# Where does the Shockley current law of a double-gated JFET come from, and why does the current saturate?

## Question

I am working through a current source built from a lateral 4H-SiC JFET. The n-type channel lies between a p⁺ top gate and a buried p⁺ gate, and the two gates are wired together. I would like to derive the drain current from electrostatics and Ohm's law, with every assumption in view. Three things confuse me.

1. Where do the $3/2$ powers and the factor $2/3$ in the current law come from, and which factors of 2 are due to having two gates?
2. If the depletion layers meet at the drain, why does the current level off instead of stopping?
3. How do I get from the result to the source resistor and the minimum operating voltage of the current source?

## Answer

The channel is a resistor whose thickness at each point is set by the local voltage across the gate junctions. We find that thickness from Poisson's equation, put it into Ohm's law, and integrate from source to drain. Saturation and the current source then follow from the integrated law.

### 1. Geometry, conventions and premises

Let $x$ run along the channel from the source ($x=0$) to the drain ($x=L$). Let $y$ run across it, with $y=0$ on the mid-plane. The top junction is at $y=a$ and the buried junction at $y=-a$, so **$a$ is half the metallurgical channel thickness**. The device has width $Z$ in the third direction, along which nothing varies.

The elementary charge is $q>0$. The gate voltage $V_G$ and the drain voltage $V_D\ge 0$ are measured from the source. The current $I$ is the conventional current entering the drain. The electrostatic potential $\psi(x,y)$ is taken to be zero in the neutral channel at the source.

The premises are these.

1. **Uniform channel in a steady state.** The donor density $N$, the permittivity $\varepsilon_s$ and the temperature are uniform. All donors are ionised, and holes in the channel are left out.
2. **Two identical, abrupt, one-sided junctions.** The gates are doped so much more heavily than the channel that the potential drop inside them is set to zero. Both are at $V_G$ and have the same built-in voltage $V_{bi}$.
3. **Depletion approximation.** Next to each gate lies a layer of depth $h(x)$ without mobile carriers. Between these layers lies a neutral strip of half-thickness $b(x)=a-h(x)$, with electron density $N$.
4. **Gradual channel.** In Poisson's equation, $\partial^2\psi/\partial x^2$ is dropped. Each cross-section is then a one-dimensional problem, and the neutral strip has a single potential $V(x)$ at each $x$.
5. **Ohmic drift without losses.** Electrons in the strip drift with a constant mobility $\mu$. There is no gate current, generation or recombination, and no resistance between the ends of the channel and the contacts. Hence $V(0)=0$ and $V(L)=V_D$.

The built-in voltage follows from the flatness of the Fermi level $E_F$ in equilibrium. Write $\Delta_n=E_C-E_F$ in the neutral channel and $\Delta_p=E_F-E_V$ in the gate, where $E_C$ and $E_V$ are the band edges and $E_g$ is the gap. The conduction band edge lies $E_g-\Delta_p$ above $E_F$ in the gate and $\Delta_n$ above it in the channel. The difference is the barrier:

$$qV_{bi}=E_g-\Delta_p-\Delta_n .\tag{1}$$

With bias applied, the gates are at the electrostatic potential $V_G-V_{bi}$. It is convenient to define

$$U=V_{bi}-V_G ,$$

the total potential drop across either junction at the source end. We take $U>0$. A more negative gate voltage makes $U$ larger.

### 2. Electrostatics of one cross-section

By symmetry it is enough to treat $y>0$. In the depleted layer, $b<y<a$, the charge density is $qN$, and premise 4 reduces Poisson's equation to

$$\frac{\partial^2\psi}{\partial y^2}=-\frac{qN}{\varepsilon_s}.$$

At the edge of the neutral strip the potential is $V(x)$ and the transverse field vanishes. Integrating twice from $y=b$ gives

$$\psi(x,y)=V(x)-\frac{qN}{2\varepsilon_s}\,(y-b)^2 .\tag{2}$$

At $y=a$ this must equal the gate potential $-U$. Since $a-b=h$,

$$U+V(x)=\frac{qN}{2\varepsilon_s}\,h(x)^2 .\tag{3}$$

The two depletion layers touch when $h=a$. The junction drop that achieves this is the **pinch-off voltage**

$$V_P=\frac{qNa^2}{2\varepsilon_s}.$$

In this convention $V_P$ is positive and includes the built-in part of the drop. Dividing (3) by $V_P$ gives the depleted fraction of the cross-section:

$$w(x)\equiv\frac{h(x)}{a}=\sqrt{\frac{U+V(x)}{V_P}} .\tag{4}$$

The channel is open at the source if $U<V_P$. Equivalently, $V_G$ must exceed the **threshold voltage**

$$V_T=V_{bi}-V_P .$$

For $V_G\le V_T$ there is no neutral strip and the model carries no current. The device conducts at $V_G=0$ if $V_P>V_{bi}$.

### 3. Ohm's law and the integration along the channel

The current density in the strip is $J_x=-q\mu N\,dV/dx$. It points from drain to source, and it flows through the area $2bZ=2aZ(1-w)$. The current entering the drain is therefore

$$I=2aZq\mu N\,(1-w)\,\frac{dV}{dx}=G_0L\,(1-w)\,\frac{dV}{dx},\tag{5}$$

where

$$G_0=\frac{2aq\mu NZ}{L}$$

is the conductance that the channel would have without any depletion.

By premises 1 and 5, charge neither accumulates nor leaves through the gates, so $I$ is the same at every $x$. By (4), $w$ depends on $x$ through $V$ alone. We can therefore separate the variables without knowing $V(x)$:

$$I\int_0^L dx=G_0L\int_0^{V_D}\left[1-\sqrt{\frac{U+V}{V_P}}\;\right]dV .\tag{6}$$

The left side is $IL$. On the right, the first term gives $V_D$, and the second uses

$$\int_0^{V_D}(U+V)^{1/2}\,dV=\frac23\left[(V_D+U)^{3/2}-U^{3/2}\right].$$

Cancelling $L$ leaves the **Shockley current law**:

$$\boxed{\,I=G_0\left\{V_D-\frac23\,\frac{(V_D+U)^{3/2}-U^{3/2}}{V_P^{1/2}}\right\}}\tag{7}$$

The derivation needs $w\le 1$ along the whole channel. The range of (7) is thus $0<U<V_P$ and $0\le V_D\le V_P-U$, under premises 1 to 5.

This answers your first question. The $3/2$ powers and the factor $2/3$ come from integrating the square-root dependence of the depletion depth on voltage. The 2 in $V_P$ comes from integrating Poisson's equation twice for a single junction. The second gate supplies the 2 in $G_0$: no current crosses the mid-plane, so the device is two mirror-image channels of thickness $a$ in parallel.

For small $V_D$, expanding (7) to first order gives a gate-controlled resistor:

$$I\simeq G_0\left(1-\sqrt{U/V_P}\right)V_D .\tag{8}$$

### 4. A compact form of the law

Let $w_S=\sqrt{U/V_P}$ and $w_D=\sqrt{(U+V_D)/V_P}$ be the depleted fractions at the two ends. Then $V_D=V_P(w_D^2-w_S^2)$, and (7) becomes

$$I=G_0V_P\left[(w_D^2-w_S^2)-\tfrac23\,(w_D^3-w_S^3)\right].$$

Define a current scale and a cubic polynomial,

$$I_P=\frac{G_0V_P}{3},\qquad F(w)=1-3w^2+2w^3=(1-w)^2(1+2w).$$

The current is then the difference of a source term and a drain term:

$$I=I_P\left[F(w_S)-F(w_D)\right].\tag{9}$$

Because $F'(w)=-6w(1-w)$, the function falls monotonically from $F(0)=1$ to $F(1)=0$, and it has an inverse on this interval. To find it, put $w=\tfrac12+\sin\varphi$ with $|\varphi|\le\pi/6$. The identity $\sin3\varphi=3\sin\varphi-4\sin^3\varphi$ turns $F$ into $\tfrac12(1-\sin3\varphi)$. The solution of $F(w)=f$ is therefore

$$w=\frac12+\sin\left[\frac13\arcsin(1-2f)\right],\qquad 0\le f\le1 .\tag{10}$$

### 5. Pinch-off and saturation

Differentiating (7) at fixed gate voltage gives the output conductance

$$g_d=\frac{\partial I}{\partial V_D}=G_0\left(1-\sqrt{\frac{U+V_D}{V_P}}\right)=G_0(1-w_D).$$

It is proportional to the opening left at the drain end. It decreases as $V_D$ rises, and it reaches zero when $w_D=1$, that is, at

$$\boxed{\,V_{D,\mathrm{sat}}=V_P-U=V_G-V_T\,}\tag{11}$$

At this voltage the drain term in (9) vanishes, and the current is

$$\boxed{\,I_{\mathrm{sat}}=I_PF(w_S)=\frac{G_0V_P}{3}\left[1-3\frac{U}{V_P}+2\left(\frac{U}{V_P}\right)^{3/2}\right]}\tag{12}$$

Past this point the expression (7) decreases. That branch lies outside the range of the derivation, because it assigns a negative thickness to the strip in (6).

**Why the current cannot stop.** Suppose that $I=0$ with $U<V_P$. Equation (5) then gives $dV/dx=0$ wherever the channel is open. The potential stays at its source value, so $w=w_S<1$ all the way to the drain, and $V_D=0$. This contradicts $V_D>0$. The constriction is produced by the ohmic drop of the current, so it cannot exist without that current.

To continue beyond $V_{D,\mathrm{sat}}$ we need one more premise.

6. **Short pinched-off region.** For $V_D>V_{D,\mathrm{sat}}$, premises 1 to 5 apply from the source to a point $x=L'$ at which $w=1$. The remaining voltage drops across a depleted stretch between $L'$ and $L$, whose field carries the arriving electrons to the drain. This stretch is taken to be so short that $L'$ can be replaced by $L$.

By (4), the potential at $L'$ is $V_P-U$, whatever the drain voltage. Integrating (5) over the open part gives

$$IL'=G_0L\int_0^{V_P-U}(1-w)\,dV=I_{\mathrm{sat}}L ,$$

so that $I=I_{\mathrm{sat}}L/L'$. With $L'=L$, the current stays at $I_{\mathrm{sat}}$ for $V_D\ge V_{D,\mathrm{sat}}$. The open part of the channel has a fixed voltage across it, a fixed length and hence a fixed current. Since $g_d=0$ at pinch-off, the plateau joins (7) with a continuous slope. This answers your second question, and it shows that the flatness of the plateau rests on premise 6.

**Gate control in saturation.** Using $\partial/\partial V_G=-\partial/\partial U$ in (12), the transconductance is

$$g_m=\frac{\partial I_{\mathrm{sat}}}{\partial V_G}=G_0(1-w_S).\tag{13}$$

It equals the small-signal channel conductance in (8) at the same gate voltage.

Near threshold, put $\delta=(V_G-V_T)/V_P$, so that $U/V_P=1-\delta$. In the bracket of (12), the expansion $(1-\delta)^{3/2}=1-\tfrac32\delta+\tfrac38\delta^2+\dots$ cancels the constant and linear terms and leaves $\tfrac34\delta^2$. To leading order in $\delta$ the law is therefore quadratic:

$$I_{\mathrm{sat}}\simeq\frac{G_0}{4V_P}(V_G-V_T)^2=\frac{\mu\varepsilon_sZ}{aL}(V_G-V_T)^2 .$$

### 6. The shape of the channel and a check of premise 4

Stopping the integration (6) at an interior point gives

$$\frac{I}{I_P}\,\frac{x}{L}=F(w_S)-F\big(w(x)\big).\tag{14}$$

At the onset of saturation, $I/I_P=F(w_S)$, and this becomes

$$F\big(w(x)\big)=F(w_S)\left(1-\frac{x}{L}\right).\tag{15}$$

Together with (10), this gives the depletion profile in closed form. Near the drain $F\simeq3(1-w)^2$, so the strip narrows as $(L-x)^{1/2}$. By (5) the field grows as $(L-x)^{-1/2}$, and the product of thickness and field stays constant.

We can now evaluate the term that premise 4 dropped. Write $j=I/I_P$. Differentiating (14), and using $V=V_Pw^2-U$, gives

$$\frac{dw}{dx}=\frac{j}{6Lw(1-w)},\qquad \frac{dV}{dx}=\frac{jV_P}{3L(1-w)} .$$

Differentiate once more and divide by the retained term $qN/\varepsilon_s=2V_P/a^2$:

$$\eta\equiv\frac{\varepsilon_s}{qN}\,\frac{d^2V}{dx^2}=\left(\frac aL\right)^2\frac{j^2}{36\,w(1-w)^3}.\tag{16}$$

This is the relative size of the dropped term in the neutral strip. In the depleted layer, (2) and (3) give $\partial^2\psi/\partial x^2=(qN/\varepsilon_s)(a-y)\,h''$, where primes on $h$ denote $x$ derivatives. The relative size there is at most $|hh''|=\eta\,|2-1/w|$, which does not exceed $\eta$ for $w\ge\tfrac13$.

For such $w$, premise 4 is self-consistent where $\eta\ll1$. The factor $(a/L)^2$ shows that this calls for a long, thin channel. For $w>\tfrac14$, $\eta$ increases with $w$, and it diverges as $w\to1$. At pinch-off the condition is therefore violated in a stretch next to the drain, whose length follows from (15) and (16).

### 7. The current source

Take a device with $V_P>V_{bi}$. Connect its source through a resistor $R_S$ to the negative terminal, and connect both gates directly to that terminal. The drain is the positive terminal. Call the voltage between the terminals $V_X$. Since no gate current flows,

$$V_G=-IR_S,\qquad V_D=V_X-IR_S .$$

The junction drops at the two ends of the channel are then

$$U=V_{bi}+IR_S,\qquad U+V_D=V_{bi}+V_X .$$

Inserting them in (9) gives the characteristic of the two-terminal circuit below saturation:

$$\frac{I}{I_P}=F\left(\sqrt{\frac{V_{bi}+IR_S}{V_P}}\right)-F\left(\sqrt{\frac{V_{bi}+V_X}{V_P}}\right).\tag{17}$$

As $I$ goes from 0 to $V_X/R_S$, the left side rises from zero and the right side falls to zero. There is thus one solution in that interval.

The drain end pinches off when $V_{bi}+V_X=V_P$. The minimum terminal voltage for constant current is therefore

$$V_{X,\min}=V_P-V_{bi}=-V_T ,\tag{18}$$

independent of $R_S$. A larger resistor takes more of this voltage, and the channel needs correspondingly less.

Above $V_{X,\min}$ the current $I_0$ satisfies $I_0=I_PF(w_S)$. Its largest value, reached at $R_S=0$, is $I_{DSS}=I_PF\big(\sqrt{V_{bi}/V_P}\big)$. For a target current below $I_{DSS}$, take $w_S$ from (10) with $f=I_0/I_P$. The relation $V_Pw_S^2=V_{bi}+I_0R_S$ then gives

$$R_S=\frac{V_Pw_S^2-V_{bi}}{I_0}.\tag{19}$$

Equations (18) and (19) answer your third question.

The resistor also stabilises the current. Let $G_0$ change slightly at fixed $V_P$ and $V_{bi}$, for example through the mobility. Then $dI_0=I_0\,dG_0/G_0+g_m\,dV_G$ with $dV_G=-R_S\,dI_0$, and so

$$\frac{dI_0}{I_0}=\frac{1}{1+g_mR_S}\,\frac{dG_0}{G_0}.\tag{20}$$

### 8. Numerical illustration

We design a source of $I_0=$ 2 mA at $T=$ 300 K with a buried-gate lateral 4H-SiC JFET. The band gap is the compiled value $E_g=$ 3.26 eV (Deguchi 2016, temperature not stated), which we adopt for this temperature. All entries of the following table are assumed parameters of a model device, so the results are those of the model.

| Assumed parameter | Value |
|---|---|
| Donor density $N$ | 10¹⁷ cm⁻³ |
| Half-thickness $a$ | 300 nm |
| Channel length $L$ | 10 µm |
| Channel width $Z$ | 200 µm |
| Relative permittivity $\varepsilon_s/\varepsilon_0$ | 10 |
| Electron mobility $\mu$ | 700 cm²/(V s) |
| Conduction-band effective density of states $N_C$ | 2 × 10¹⁹ cm⁻³ |
| Fermi level above the valence band in the gates, $\Delta_p$ | 0.15 eV |

**Device constants.** With Boltzmann statistics in the channel, $\Delta_n=k_BT\ln(N_C/N)=$ 0.137 eV, and (1) gives $V_{bi}=$ 2.97 V. The pinch-off voltage is $V_P=$ 8.14 V, so $V_T=$ −5.17 V and the device conducts at zero gate voltage. The conductance scale is $G_0=$ 13.5 mS and the current scale is $I_P=$ 36.5 mA. Without a resistor the saturation current would be $I_{DSS}=$ 12.6 mA, which exceeds the target.

The current law (7), continued beyond pinch-off by premise 6, is plotted for four gate voltages with $G_0=$ 13.5 mS, $V_P=$ 8.14 V and $V_{bi}=$ 2.97 V. Each characteristic starts as the resistor of (8) and joins its plateau with zero slope where it crosses the pinch-off curve given by (11) and (12). A more negative gate voltage lowers both the saturation voltage and the plateau, which is how the source resistor brings the current down from $I_{DSS}=$ 12.6 mA to the target of 2 mA.

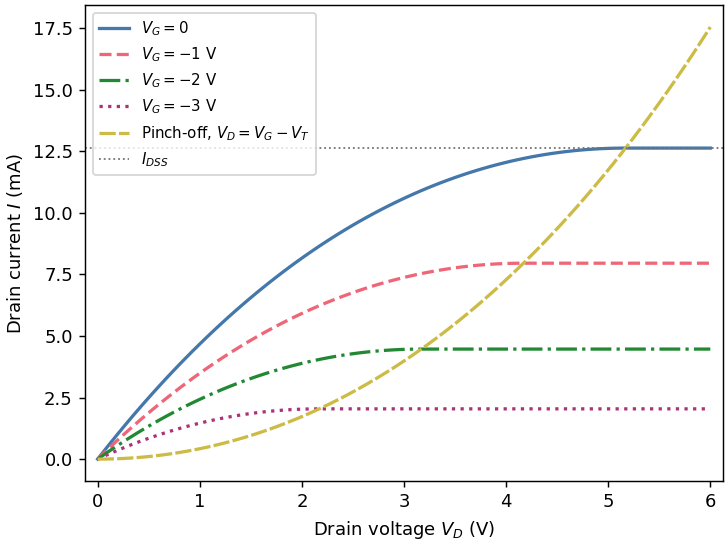

**Operating point.** The target corresponds to $f=$ 0.0548, and (10) gives $w_S=$ 0.858. The neutral strip at the source is then 85.2 nm thick. The gate voltage must be $V_G=$ −3.02 V, and (19) gives

**$R_S=$ 1.51 kΩ.**

The channel saturates at $V_{D,\mathrm{sat}}=$ 2.15 V. Adding the drop across the resistor gives the minimum terminal voltage of (18),

**$V_{X,\min}=$ 5.17 V.**

**Approach to the plateau.** Solving (17) with this resistor gives the following values. The last row is the onset of saturation.

| $V_X$ (V) | $V_D$ (V) | $w_D$ | $I$ (mA) |
|---|---|---|---|
| 1.00 | 0.14 | 0.699 | 0.571 |
| 2.00 | 0.35 | 0.781 | 1.093 |
| 3.00 | 0.68 | 0.856 | 1.537 |
| 4.00 | 1.19 | 0.925 | 1.857 |
| 5.17 | 2.15 | 1 | 2.000 |

**Consistency.** Since $w_S>\tfrac13$, the ratio $\eta$ of (16) bounds the dropped term along the whole channel. At the onset of saturation it is 3.1 × 10⁻⁵ at the source. It stays below 0.1 up to a point 45 nm from the drain, so the stretch in which it is larger makes up 0.45 % of the channel length.

**Stability.** On the plateau, (13) gives $g_m=$ 1.91 mS, so $g_mR_S=$ 2.89. By (20), a change of 1 % in the mobility changes the delivered current by 0.26 %.